QUESTION: How does a nearby gate turn 2D plasmons into sound-like waves?

I am trying to understand plasma oscillations of the inversion layer in a silicon MOSFET. My notes give this dispersion relation, in Gaussian units:

ω² = 4πne²q / { m [ε_s + ε_ox coth(qd)] }

Here n is the electron density per area, d the oxide thickness, and ε_s and ε_ox are the relative permittivities of silicon and oxide. The notes then say that at long wavelength ω = sq with s = √(eU₀/m), where U₀ is the gate voltage above threshold.

Three things puzzle me. Where does the coth come from? Why do the oxide thickness and permittivity vanish from s? And how small must qd be before I may use ω = sq? My oxide is 100 nm thick.

ANSWER

The coth comes from the potential in the oxide, which must vanish at the gate. The oxide drops out of s because n itself is set by the oxide capacitance. The linear law needs both qd ≪ 1 and qd ≪ ε_ox/ε_s. Here is the full derivation.

Premises and conventions

I use SI units, with e > 0 and electron charge −e. To return to your Gaussian formula, replace e²/ε₀ by 4πe².

The z axis is normal to the layers:

• z < 0: silicon, treated as a half-space of permittivity ε_s
• z = 0: the electrons, as a sheet of zero thickness
• 0 < z < d: oxide of permittivity ε_ox
• z = d: the gate, a perfect conductor at fixed voltage

The further premises are:

1. The electrons have a uniform equilibrium density n, an isotropic effective mass m for motion in the plane, and no steady drift.
2. Collisions and the pressure of the electron gas are left out, so the electric field is the only force.
3. The wave amplitude is small, so products of wave quantities are dropped.
4. Retardation is left out, so the field is E = −∇φ.
5. The permittivities do not depend on frequency, and the depletion charge in the silicon does not oscillate.

Step 1: the potential made by a charge wave

Let the density be n + n₁ exp(iqx − iωt), with q > 0 and the real part understood. The oscillating potential is Φ(z) exp(iqx − iωt). There is no oscillating charge inside either dielectric, so Laplace's equation holds there:

Φ″ = q²Φ

In the silicon the solution must stay bounded as z → −∞:

Φ = Φ₀ exp(qz), for z < 0

In the oxide it must equal Φ₀ at the sheet, because the potential is continuous, and zero at the gate, because the gate voltage is fixed:

Φ = Φ₀ sinh[q(d − z)] / sinh(qd), for 0 < z < d

The slopes on the two sides of the sheet are therefore

Φ′(0⁻) = qΦ₀
Φ′(0⁺) = −qΦ₀ coth(qd)

Gauss's law says that the displacement D_z = −ε₀εΦ′ jumps by the sheet charge −en₁:

D_z(0⁺) − D_z(0⁻) = ε₀qΦ₀ [ε_ox coth(qd) + ε_s] = −en₁

Solving for the potential at the sheet gives

Φ₀ = −en₁ / { ε₀q [ε_s + ε_ox coth(qd)] }    (A)

This is the origin of the coth: it is the slope of the oxide solution that vanishes at the gate.

Step 2: the motion of the electrons

The force on an electron along x is −eE_x = +e ∂φ/∂x. Newton's law, to first order in the wave, reads

m ∂v/∂t = e ∂φ/∂x, so −iωmv₁ = iqeΦ₀, so v₁ = −qeΦ₀/(mω)

Conservation of particles, to the same order, reads

∂n₁/∂t + n ∂v/∂x = 0, so −iωn₁ + iqnv₁ = 0, so n₁ = qnv₁/ω

In the first of these expressions n₁ stands for the whole density wave, and in the others for its amplitude. Eliminating v₁,

n₁ = −neq²Φ₀/(mω²)    (B)

Step 3: the dispersion relation

Insert (A) into (B). The two minus signs cancel:

n₁ = n₁ · ne²q / { ε₀mω² [ε_s + ε_ox coth(qd)] }

For a wave with n₁ ≠ 0 this requires

ω² = ne²q / { ε₀m [ε_s + ε_ox coth(qd)] }    (C)

which is your formula in SI units.

A distant gate provides a check. As qd → ∞, coth(qd) → 1 and

ω² → ne²q / [ε₀m(ε_s + ε_ox)]

This no longer contains d, and ω grows as √q.

Step 4: the long-wavelength limit

Define the two pure numbers X = qd and r = ε_s/ε_ox, and the velocity

s = √[ne²d/(ε₀ε_ox m)]

Taking ε_ox out of the bracket in (C) and multiplying above and below by qd gives

ω² = s²q² / (rX + X coth X)    (D)

No approximation has been made in passing from (C) to (D). For small X,

X coth X = 1 + X²/3 + …

so the denominator is 1 + rX + X²/3 + …, and the positive root is

ω = sq [1 − rX/2 + O(X²)]    (E)

Hence ω → sq as q → 0. The phase velocity ω/q and the group velocity dω/dq both tend to s.

Equation (E) also settles your third question. The first correction is governed by rX = qdε_s/ε_ox, not by qd alone. If the semiconductor has the larger permittivity, qd ≪ ε_ox/ε_s is the stricter of the two conditions. The correction comes from field lines that pass through the silicon instead of ending on the gate.

Its sign is fixed for every q > 0. The function X cosh X − sinh X is zero at X = 0 and has the derivative X sinh X, which is positive for X > 0. So X coth X > 1, the denominator in (D) exceeds 1, and ω lies below sq.

Step 5: bringing in the gate voltage

By definition of the threshold in this model, n = 0 there. Now raise the gate by U₀ above threshold. As a static premise, let the potential of the sheet and the depletion charge keep their threshold values.

The voltage across the oxide then rises by U₀, and the field in it changes by U₀/d, pointing from the gate to the sheet. The field in the silicon just below the sheet is unchanged, because the depletion charge is unchanged. Gauss's law at the sheet then gives

−ε₀ε_ox U₀/d = −en, so en = ε₀ε_ox U₀/d    (F)

Put this into the definition of s:

s² = (en) · ed/(ε₀ε_ox m) = (ε₀ε_ox U₀/d) · ed/(ε₀ε_ox m) = eU₀/m

s = √(eU₀/m)    (G)

This answers your second question. At fixed U₀, a thicker oxide lowers n in proportion to 1/d. But in the long-wavelength limit (A) becomes Φ₀ = −en₁d/(ε₀ε_ox), so each unit of n₁ produces a potential larger in proportion to d. The two factors cancel in s², and ε_ox cancels in the same way.

Numbers for your oxide

Take d = 100 nm and a gate swing U₀ = 5 V. For silicon I use the compiled static dielectric constant ε_s = 11.7 (300 K, Ioffe Institute). Two parameters of the model are assumed: ε_ox = 4 and m = 0.2 mₑ, where mₑ is the free-electron mass. Let the wavelength be λ = 100 d.

Equation (F) gives the density:
n = 1.11 × 10¹² cm⁻²

Equation (G) gives the plasma-wave velocity:
s = 2.10 × 10⁶ m/s

The two small parameters are:
qd = 2πd/λ = 0.0628
qdε_s/ε_ox = 0.184

The linear law gives the frequency:
sq/(2π) = s/λ = 2.10 × 10¹¹ Hz

The full dispersion relation (C) gives:
ω/(2π) = 1.93 × 10¹¹ Hz

The full result is lower by 8.14 percent; the first correction in (E) alone would give 9.19 percent. The reduction, as a fraction, is larger than qd itself, because ε_s/ε_ox = 2.92 multiplies qd in the correction.

The full dispersion relation (C) is compared here with its two limits, the linear law ω = sq and the square-root law for a distant gate, as ωd/s against qd at fixed ε_s/ε_ox = 2.92. The full curve lies below both: it starts along the straight line, falls away from it while qd is still well below 1, and approaches the square-root curve. The vertical line marks the wavelength λ = 100 d used above.

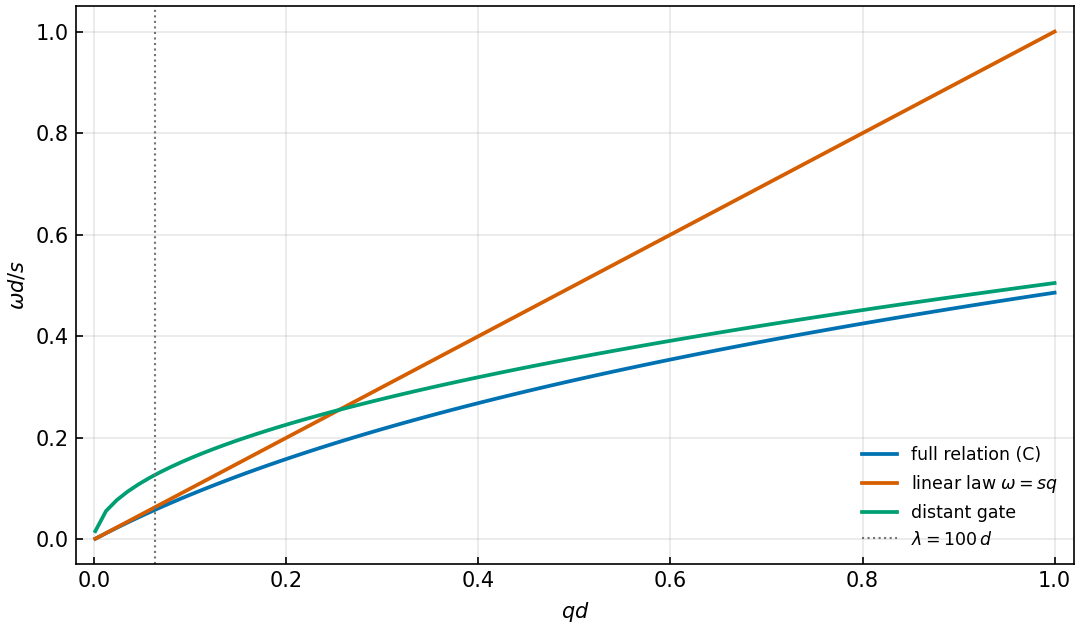

So for this collisionless model of your MOSFET, the plasma-wave velocity at long wavelength is s = √(eU₀/m) = 2.10 × 10⁶ m/s.